# Reading steady states from a map of net heating

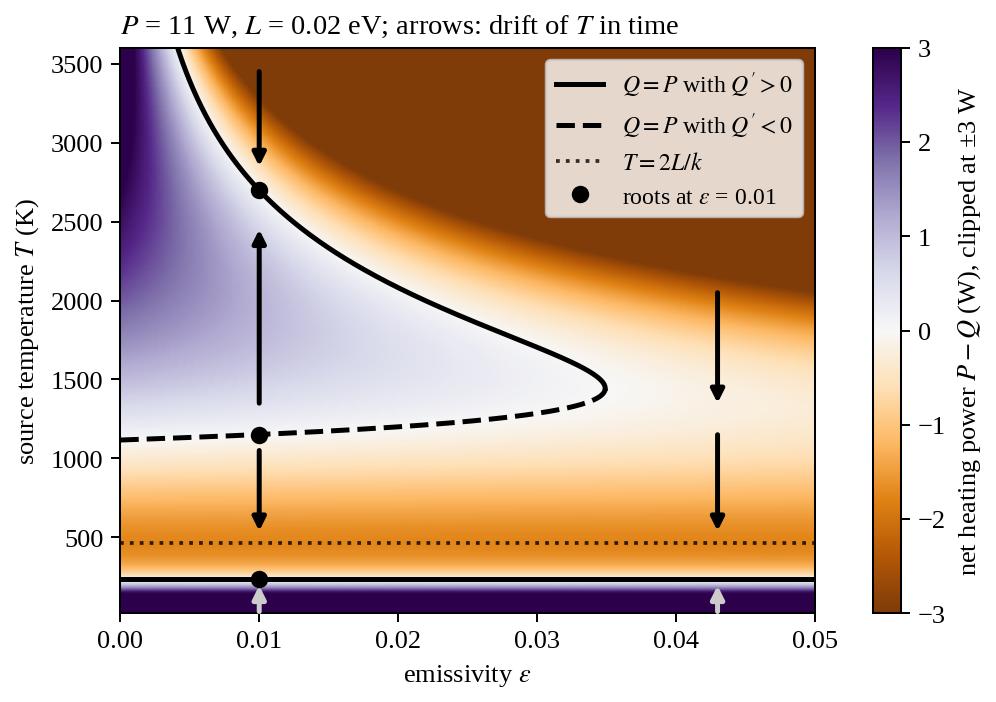

The map shows a model source in vacuum, 1 cm² in area, heated with constant power $P$. It loses power $Q(T)$ by radiation and by evaporation, each departing atom costing a fixed latent heat $L$. The parameters represent no real material.

**1. Read vertically.** Emissivity is a fixed property of the source, and only $T$ evolves. Choose an emissivity and move along its vertical line: purple means heating, orange means cooling. Steady states lie where the line crosses a black curve, $Q=P$.

**2. Judge stability from the colours on either side.** Purple below and orange above push the temperature back, so the state is stable. This is the condition $Q'=dQ/dT>0$, drawn solid. Across the dashed curve the colours are reversed, and any small deviation grows. That curve is therefore a watershed: at $\epsilon=0.01$, sources released just above and just below it end up more than 2000 K apart.

**3. Ask what creates each branch.** Evaporation alone sets the lowest branch, which is why it ignores emissivity. Above the dotted line, at $T=2L/k$ ($k$ is Boltzmann's constant), evaporative loss falls with temperature: the vapour pressure levels off, while the flux carries a factor $1/\sqrt T$. The loss eventually drops below $P$, giving the dashed branch. Radiation, growing as $T^4$, later restores the balance and gives the upper solid branch.

**4. Explain the nose.** Where the dashed and solid curves meet, $Q=P$ and $Q'=0$ together. Call the evaporative loss $E$ and the radiative loss $R$. Their slopes cancel when

$$4R=E\left(\frac12-\frac{L}{kT}\right).$$

The nose lies near 1450 K and the dotted line near 460 K, so $L/kT\approx460/(2\times1450)\approx0.16$. With $E+R=11$ W,

$$R\approx11\ \text{W}\times\frac{0.34}{4.34}\approx0.86\ \text{W}.$$

A black surface of this area would radiate about 25 W at 1450 K. Divide 0.86 by 25 to predict the nose's emissivity, then drop a vertical from the nose to the axis and compare.

Radiation thus removes two steady states while carrying less than a tenth of the power. It only has to fill the shallow deficit left by evaporation.

**5. Look beyond the nose.** Follow the right-hand column of arrows downward. No steady state interrupts the descent until the lowest branch, but the orange fades almost to white at about the height of the nose. Net cooling is weak there, so for a constant heat capacity the source lingers at that temperature before falling on. The vanished pair still slows the motion.

**6. Check the loss law before trusting a branch.** For a Maxwellian emitted flux, with feed supplied at the source temperature, the cost per atom is $L-\frac12kT$, which turns negative above the dotted line. With that correction, none of the three steady states at $\epsilon=0.01$ survives. The map explains the constant-$L$ model, not a hot state to look for in the laboratory.